# Multiplication factors and the breakdown voltage of a silicon p-i-n diode

## Problem

A silicon p-i-n diode at 300 K has a middle layer of width $W$ between a p⁺ region at $x<0$ and an n⁺ region at $x>W$. Under a reverse voltage $V>0$ the field in the layer points towards $-x$, and its magnitude is $F(x)$. Electrons therefore drift towards $+x$ and holes towards $-x$. The elementary charge is $q$.

The ionisation coefficients $\alpha$ and $\beta$ are the mean numbers of electron–hole pairs that one electron and one hole, respectively, create per unit length of path. They are assumed to have the form

$$\alpha=a_n\,e^{-b_n/F},\qquad \beta=a_p\,e^{-b_p/F}, \tag{1}$$

with the assumed parameters listed below. The numerical results are therefore those of a model diode. The premises are these:

1. The state is steady, one-dimensional and isothermal.
2. In the layer, carriers move by drift, without diffusion or recombination.
3. The coefficients $\alpha$ and $\beta$ are set by the local field, independently of the history and the density of the carriers.
4. The layer is fully depleted and carries the whole potential drop $V+V_{bi}$, where $V_{bi}$ is the built-in voltage. The charge of the mobile carriers is left out of Gauss's law.
5. Three non-negative primary sources, independent of the avalanche, supply carriers: an electron current density $J_{n0}$ entering at $x=0$, a hole current density $J_{pW}$ entering at $x=W$, and the generation of $G$ pairs per unit volume and time in the layer.

| Quantity | Value | Status |
|---|---|---|
| Width $W$ | 10 µm | given |
| Relative permittivity $\varepsilon_r$ of silicon | 11.7 | compiled value (Ioffe Institute) |
| Electron prefactor $a_n$ | 7 × 10⁵ cm⁻¹ | assumed |
| Electron field constant $b_n$ | 1200 kV/cm | assumed |
| Hole prefactor $a_p$ | 1.5 × 10⁶ cm⁻¹ | assumed |
| Hole field constant $b_p$ | 2000 kV/cm | assumed |
| Built-in voltage $V_{bi}$ | 1 V | assumed |
| Drift speed $v$ of both carriers | 10⁷ cm/s | assumed |
| Working voltage $V_w$ | 200 V | given |
| Injected electron current density $J_{n0}$ | 1 mA/cm² | given |
| Injected hole current density $J_{pW}$ | 1 mA/cm² | given |
| Uniform generation rate $G$ | 10¹⁹ cm⁻³ s⁻¹ | given |
| Donor density $N_D$ in part (e) | 5 × 10¹⁴ cm⁻³ | given |

The multiplication factor $M_n$ is the total current density $J$ divided by $J_{n0}$ when electron injection is the sole source. Likewise $M_p=J/J_{pW}$ when hole injection is the sole source.

**(a)** Derive $M_n$, $M_p$ and $J$ for an arbitrary field profile.

**(b)** Show that the current diverges at one and the same voltage $V_B$, whichever source starts the avalanche.

**(c)** For an undoped layer, find $M_n$, $M_p$ and $J$ at the working voltage, and bound the field of the mobile charge that premise 4 leaves out.

**(d)** For the undoped layer, find $V_B$, and find how far below $V_B$ each multiplication factor reaches $M_*$ = 100.

**(e)** Find $M_n$, $M_p$, $J$ and $V_B$ when the layer contains the uniform density $N_D$ of ionised donors.

## Results

Define the dimensionless exponent

$$\varphi(x)=\int_0^x(\alpha-\beta)\,dx',\qquad \Phi=\varphi(W), \tag{2}$$

and the two ionisation integrals

$$I_n=\int_0^W\alpha\,e^{-\varphi(x)}\,dx,\qquad I_p=\int_0^W\beta\,e^{\Phi-\varphi(x)}\,dx. \tag{3}$$

**Multiplication factors.** Under premises 1 to 5, and for $I_n<1$,

$$M_n=\frac{1}{1-I_n},\qquad M_p=\frac{1}{1-I_p}=M_n\,e^{-\Phi}. \tag{4}$$

A pair generated at $x$ is multiplied by $M(x)=M_n e^{-\varphi(x)}$, and the total current density is

$$J=M_nJ_{n0}+M_pJ_{pW}+q\int_0^W G\,M(x)\,dx. \tag{5}$$

**Breakdown condition.** The two integrals obey

$$1-I_n=e^{-\Phi}\,(1-I_p). \tag{6}$$

Hence $I_n=1$ and $I_p=1$ are the same condition, and it contains none of the sources. It has at most one root $V_B$. As $V$ rises to $V_B$, the factors $M_n$, $M_p$ and $M(x)$ all diverge as $1/(V_B-V)$, with different coefficients.

**Numerical answers.**

| Quantity | Undoped layer | Donor-doped layer |
|---|---|---|
| $M_n$ at $V_w$ | 6.87 | 11.3 |
| $M_p$ at $V_w$ | 1.24 | 1.62 |
| $J$ at $V_w$ (mA/cm²) | 13.4 | 18.8 |
| $V_B$ (V) | 219.6 | 211.9 |
| Limit of $M_n/M_p$ at $V_B$ | 17.5 | 13.5 |

In the undoped diode $M_n$ reaches $M_*$ at 1.89 V below $V_B$, and $M_p$ reaches it at 0.113 V below $V_B$.

## Solution

### The field in the layer

Let $\varepsilon=\varepsilon_r\varepsilon_0$. The $x$ component of the field is $-F$, so Gauss's law gives $dF/dx=-g$ with $g=qN_D/\varepsilon$. By premise 4 the integral of $F$ over the layer is $V+V_{bi}$. Together these give

$$F(x)=\frac{V+V_{bi}}{W}+g\left(\frac W2-x\right). \tag{7}$$

The undoped layer is the case $g=0$. Full depletion requires $F(W)>0$, that is $V+V_{bi}>gW^2/2$, and all voltages below lie in this range. At every point $\partial F/\partial V=1/W$. Since both coefficients in (1) increase with $F$, both increase with $V$ throughout the layer.

From (1), $\alpha>\beta$ when the field is below

$$F_\times=\frac{b_p-b_n}{\ln(a_p/a_n)},$$

which is 1050 kV/cm. Every field evaluated below is smaller than $F_\times$, so the ionisation is dominated by electrons.

### (a) The multiplication factors

Let $J_n(x)$ and $J_p(x)$ be $q$ times the magnitudes of the electron and hole fluxes. Both electric currents flow towards $-x$, so these magnitudes add. Pairs are created at the rate $(\alpha J_n+\beta J_p)/q+G$ per unit volume. Each pair adds one electron to the flux towards $+x$ and one hole to the flux towards $-x$. The steady continuity equations are therefore

$$\frac{dJ_n}{dx}=\alpha J_n+\beta J_p+qG,\qquad \frac{dJ_p}{dx}=-\left(\alpha J_n+\beta J_p+qG\right), \tag{8}$$

with the boundary conditions $J_n(0)=J_{n0}$ and $J_p(W)=J_{pW}$.

The sum of the two equations shows that $J=J_n+J_p$ is independent of $x$. Substituting $J_p=J-J_n$ in the first gives a linear equation for $J_n$:

$$\frac{dJ_n}{dx}-(\alpha-\beta)J_n=\beta J+qG.$$

Its integrating factor is $e^{-\varphi}$, because $d\varphi/dx=\alpha-\beta$. Integration from $0$ to $x$ gives

$$J_n(x)\,e^{-\varphi(x)}=J_{n0}+\int_0^x(\beta J+qG)\,e^{-\varphi}\,dx'. \tag{9}$$

At $x=W$ the boundary condition requires $J_n(W)=J-J_{pW}$. By (3), the integral of $\beta e^{-\varphi}$ over the layer is $e^{-\Phi}I_p$. Collecting the terms in $J$ on the left then yields

$$e^{-\Phi}(1-I_p)\,J=J_{n0}+e^{-\Phi}J_{pW}+q\int_0^W G\,e^{-\varphi}\,dx. \tag{10}$$

To relate $I_p$ to $I_n$, note that $(\alpha-\beta)e^{-\varphi}$ is the derivative of $-e^{-\varphi}$. Therefore

$$I_n-e^{-\Phi}I_p=\int_0^W(\alpha-\beta)\,e^{-\varphi}\,dx=1-e^{-\Phi},$$

which rearranges to (6). The coefficient of $J$ in (10) is thus $1-I_n$, and

$$J=\frac{J_{n0}+e^{-\Phi}J_{pW}+q\displaystyle\int_0^W G\,e^{-\varphi}\,dx}{1-I_n}. \tag{11}$$

Keeping $J_{n0}$ alone gives $M_n=1/(1-I_n)$. Keeping $J_{pW}$ alone gives $M_p=e^{-\Phi}/(1-I_n)$, which equals $1/(1-I_p)$ by (6). The generation term weights each slice of the layer with $M(x)=M_ne^{-\varphi(x)}$. This proves (4) and (5).

The function $M(x)$ runs from $M(0)=M_n$ to $M(W)=M_p$. Where $\alpha>\beta$, the exponent $\varphi$ increases with $x$ and $M(x)$ decreases. In this diode electrons injected from the p⁺ side are therefore multiplied most, and holes injected from the n⁺ side least.

### (b) One breakdown voltage for every source

**Existence of a steady state.** Let at least one source be non-zero, so that the numerator of (11) is positive. If $I_n<1$, then $J$ is positive, and (9) shows that $J_n(x)\ge0$. Integrating the second equation of (8) in the same way, from $x$ to $W$, gives

$$J_p(x)\,e^{-\varphi(x)}=J_{pW}\,e^{-\Phi}+\int_x^W(\alpha J+qG)\,e^{-\varphi}\,dx',$$

so $J_p(x)\ge0$ as well. If $I_n\ge1$, the left side of (10) is zero or negative for every $J\ge0$, while the right side is positive. A steady state with non-negative fluxes therefore exists if and only if $I_n<1$.

The sources enter the numerator of (11), and the denominator depends on the field profile alone. Since $\alpha$ and $\beta$ are bounded, $e^{-\Phi}$ is finite and non-zero. By (6), $1-I_n$ and $1-I_p$ then have the same sign and the same zeros. The breakdown condition is

$$\int_0^W\alpha\,\exp\left[-\int_0^x(\alpha-\beta)\,dx'\right]dx=1, \tag{12}$$

or equivalently $I_p=1$.

**Uniqueness of the root.** Introduce

$$w(x)=\int_0^x\beta(x')\,e^{\varphi(x)-\varphi(x')}\,dx',$$

which is non-negative and has $w(0)=0$ and $w(W)=I_p$. Differentiation gives

$$\frac{dw}{dx}=\alpha\,w+\beta\,(1-w).$$

Wherever $w=1$, its slope is $\alpha>0$, so once $w$ has reached 1 it stays above 1 for larger $x$. Consequently $I_p\le1$ implies $0\le w\le1$ in the whole layer.

The derivative $z=\partial w/\partial V$ has $z(0)=0$ and obeys

$$\frac{dz}{dx}=(\alpha-\beta)\,z+\frac{\partial\alpha}{\partial V}\,w+\frac{\partial\beta}{\partial V}\,(1-w).$$

The integrating factor $e^{-\varphi}$ gives its value at $x=W$:

$$\frac{dI_p}{dV}=\int_0^W\left[\frac{\partial\alpha}{\partial V}\,w+\frac{\partial\beta}{\partial V}\,(1-w)\right]e^{\Phi-\varphi(x)}\,dx. \tag{13}$$

Both voltage derivatives in the bracket are positive, so $dI_p/dV>0$ whenever $I_p\le1$. Every root of $I_p=1$ is thus an upward crossing with non-zero slope. Two upward crossings would need a downward one between them, so there is at most one root $V_B$. A steady state exists below it and none exists at or above it.

**Form of the divergence.** Because the zero of $1-I_p$ is simple, (4) gives, as $V$ rises to $V_B$,

$$M_p\sim\frac{U_p}{V_B-V},\qquad M_n\sim\frac{U_n}{V_B-V}, \tag{14}$$

where $\sim$ means that the ratio of the two sides tends to 1. The coefficients are the voltages $U_p=(dI_p/dV)^{-1}$ and $U_n=U_p\,e^{\Phi}$, both evaluated at $V_B$. The factor $M(x)$ has the same pole, with coefficient $U_ne^{-\varphi(x)}$. The choice of source sets the strength of the pole and leaves its position unchanged.

### (c) The undoped layer at the working voltage

For $g=0$ the field is uniform, so $\varphi=(\alpha-\beta)x$ and $\Phi=(\alpha-\beta)W$. For $\alpha\ne\beta$ the integrals (3) are

$$I_n=\frac{\alpha\,(1-e^{-\Phi})}{\alpha-\beta},\qquad I_p=\frac{\beta\,(e^{\Phi}-1)}{\alpha-\beta},$$

and (4) becomes

$$M_n=\frac{\alpha-\beta}{\alpha\,e^{-\Phi}-\beta},\qquad M_p=\frac{\alpha-\beta}{\alpha-\beta\,e^{\Phi}}. \tag{15}$$

Uniform generation supplies the primary current density $qGW$. By (5) it is multiplied by the average of $M(x)$ over the layer,

$$M_G=\frac1W\int_0^W M_n\,e^{-\varphi}\,dx=M_n\,\frac{1-e^{-\Phi}}{\Phi}=\frac{M_n-M_p}{\Phi}. \tag{16}$$

At the working voltage, (7) and (1) give:

- $F$ = (200 V + 1 V)/(10 µm) = 201 kV/cm
- $\alpha$ = 7 × 10⁵ cm⁻¹ × exp(−5.970) = 1788 cm⁻¹
- $\beta$ = 1.5 × 10⁶ cm⁻¹ × exp(−9.950) = 71.6 cm⁻¹
- $\Phi$ = 1716 cm⁻¹ × 0.00100 cm = 1.716, so that $e^{\Phi}$ = 5.563

Inserting these in (15) and (16) gives:

- $M_n$ = 1716 cm⁻¹ / (321.4 cm⁻¹ − 71.6 cm⁻¹) = **6.87**
- $M_p$ = 1716 cm⁻¹ / (1788 cm⁻¹ − 398.2 cm⁻¹) = **1.24**
- $M_G$ = (6.870 − 1.235)/1.716 = 3.28

The primary generation current density is $qGW$ = 1.60 mA/cm². The electron, hole and generation terms of (5), in that order, add up to

$J$ = (6.87 + 1.24 + 5.26) mA/cm² = **13.4 mA/cm²**.

Setting $\beta=0$ in (15) leaves $M_n=e^{\alpha W}$, which is 5.98 at the working voltage and finite at every voltage. The divergence thus requires ionisation by holes, although their coefficient is the smaller one.

**Field of the mobile charge.** The mobile charge density is $(J_p-J_n)/v$, and its magnitude is at most $J/v$. By Gauss's law the field $\delta F$ that it produces varies across the layer by at most $JW/(\varepsilon v)$. At fixed voltage $\delta F$ has zero mean and so vanishes somewhere in the layer. Hence

$$|\delta F|\le\frac{JW}{\varepsilon v}.$$

With the current found above this bound is 1.3 V/cm, a fraction 6.4 × 10⁻⁶ of the applied field. At any $V<V_B$ the bound is proportional to the strength of the sources, so premise 4 corresponds to the limit of weak primary currents.

### (d) Breakdown of the undoped layer

Both denominators in (15) vanish when $\beta e^{\Phi}=\alpha$. For $\alpha\ne\beta$ the breakdown condition is therefore

$$(\alpha-\beta)\,W=\ln\frac{\alpha}{\beta}. \tag{17}$$

With (1) inserted this is an equation for the field. Its numerical solution below $F_\times$ is $F_B$ = 220.59 kV/cm, where $\alpha$ = 3038 cm⁻¹ and $\beta$ = 173.2 cm⁻¹. Substitution gives 2.865 for the left side of (17) and 2.865 for the right side. By part (b) there is no other breakdown voltage, and

$V_B=F_BW-V_{bi}$ = 220.6 V − 1 V = **219.6 V**.

At this voltage $e^{\Phi}=\alpha/\beta$, so $M_n/M_p$ tends to 17.5 while both factors diverge. Equation (15) gives the approach to breakdown:

| $V$ (V) | $F$ (kV/cm) | $M_n$ | $M_p$ | $M_n/M_p$ |
|---|---|---|---|---|
| 150 | 151 | 1.28 | 1.00 | 1.28 |
| 180 | 181 | 2.56 | 1.04 | 2.46 |
| 200 | 201 | 6.87 | 1.24 | 5.56 |
| 210 | 211 | 16.9 | 1.77 | 9.56 |
| 215 | 216 | 39.0 | 3.01 | 13.0 |
| 219 | 220 | 329 | 19.5 | 16.9 |

To find the coefficients in (14), write $1/M_p=P/(\alpha-\beta)$ with $P=\alpha-\beta e^{\Phi}$. From (1), $d\alpha/dF=\alpha b_n/F^2$ and $d\beta/dF=\beta b_p/F^2$. At breakdown $\beta e^{\Phi}=\alpha$, so

$$\frac{dP}{dF}=-\frac{\alpha}{F_B^2}\left[b_p-b_n+W(\alpha b_n-\beta b_p)\right].$$

Since $P=0$ there, the derivative of $\alpha-\beta$ does not contribute to the slope of $1/M_p$. With $dF/dV=1/W$ it follows that

$$U_p=\frac{\alpha-\beta}{\alpha}\,\frac{WF_B^2}{b_p-b_n+W(\alpha b_n-\beta b_p)},\qquad U_n=\frac{\alpha}{\beta}\,U_p. \tag{18}$$

The denominator of the second fraction is 4099 kV/cm, and therefore

$U_p$ = 0.943 × 220.6 V × (220.6 kV/cm)/(4099 kV/cm) = 11.2 V,

and $U_n$ = 196 V.

The pole form (14) places $M_n=M_*$ at $U_n/M_*$ = 1.96 V below $V_B$, and $M_p=M_*$ at $U_p/M_*$ = 0.112 V below $V_B$. Solving the full expressions (15) numerically gives **1.89 V** for electrons and **0.113 V** for holes. The voltage at which the multiplication reaches a prescribed finite value thus depends on the injected carrier. By (14) both distances tend to zero as $M_*$ grows.

Close to breakdown, $M_n$ and $M_p$ run along parallel lines of slope $-1$, a factor of 17.5 apart, when plotted on logarithmic axes against $V_B-V$ for the undoped layer with $W$ = 10 µm. These lines are the pole forms (14), and their offset is why the two factors reach $M_*$ at such different distances from the same $V_B$. Further from breakdown the full expressions (15) leave the lines, with $M_n$ falling below its pole form and $M_p$ levelling off towards 1.

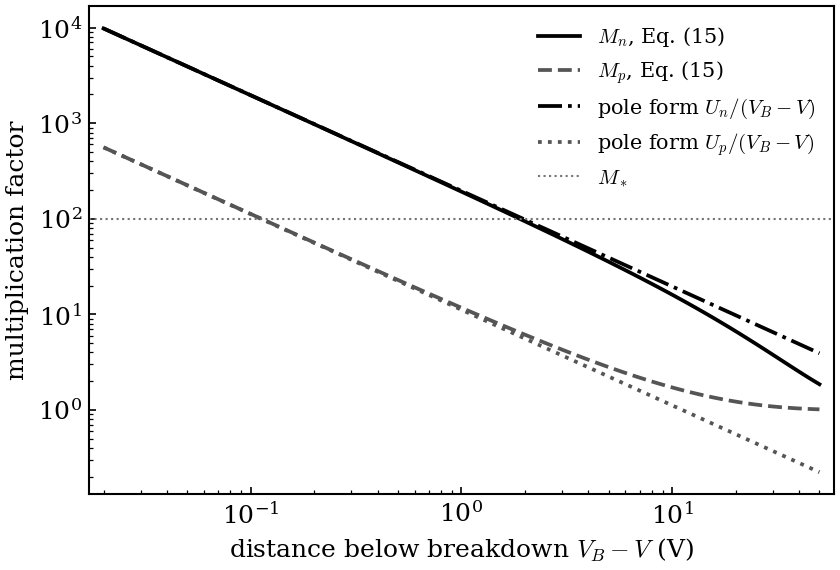

### (e) The donor-doped layer

The donors produce the field gradient $g=qN_D/\varepsilon$ = 7.73 × 10⁷ V/cm². The field falls by $gW$ = 77.3 kV/cm from the p⁺ side to the n⁺ side. Full depletion requires $V+V_{bi}$ to exceed $gW^2/2$ = 38.7 V, which the working voltage satisfies.

For the linear profile (7), the exponent (2) can be written with the exponential integral $E_2(y)=\int_1^\infty e^{-yt}\,t^{-2}\,dt$. The substitution $F'=F/t$ gives

$$\int_0^F e^{-b/F'}\,dF'=F\,E_2(b/F).$$

Since $dx=-dF/g$,

$$\varphi(x)=\frac{H(F(0))-H(F(x))}{g},\qquad H(F)=F\left[a_nE_2(b_n/F)-a_pE_2(b_p/F)\right]. \tag{19}$$

Each ionisation integral (3) is then a single numerical quadrature.

At the working voltage the field runs from 239.7 kV/cm at $x=0$ to 162.3 kV/cm at $x=W$. Equations (19) and (3) give $\Phi$ = 1.939, $I_n$ = 0.9114 and $I_p$ = 0.3842. By (4),

- $M_n$ = 1/(1 − 0.9114) = **11.3**
- $M_p$ = 1/(1 − 0.3842) = **1.62**

Their ratio, 6.95, equals $e^{\Phi}$, as (4) requires. The average of $M_ne^{-\varphi(x)}$ over the layer is $M_G$ = 3.67, so (5) gives

$J$ = (11.3 + 1.62 + 5.88) mA/cm² = **18.8 mA/cm²**.

To locate breakdown, the two integrals are evaluated separately at higher voltages:

- At 210 V, $I_n$ = 0.9878 and $I_p$ = 0.8532. Both are below 1, and a steady state exists.
- At 215 V, $I_n$ = 1.0180 and $I_p$ = 1.2947. Both are above 1, and no steady state exists.

Solving (12) between these voltages gives $V_B$ = **211.9 V**. The hole integral at this voltage is $I_p$ = 1.0000, so the hole-started avalanche diverges there too. The exponent is $\Phi$ = 2.602, and $M_n/M_p$ tends to $e^{\Phi}$ = 13.5.

At breakdown the peak field is $F(0)$ = 251.6 kV/cm, above the value $F_B$ of the undoped layer, while the mean field, 212.9 kV/cm, is below it. The donors lower the breakdown voltage of the model diode by 7.7 V, and this shift is the same for electron injection, hole injection and generation in the layer.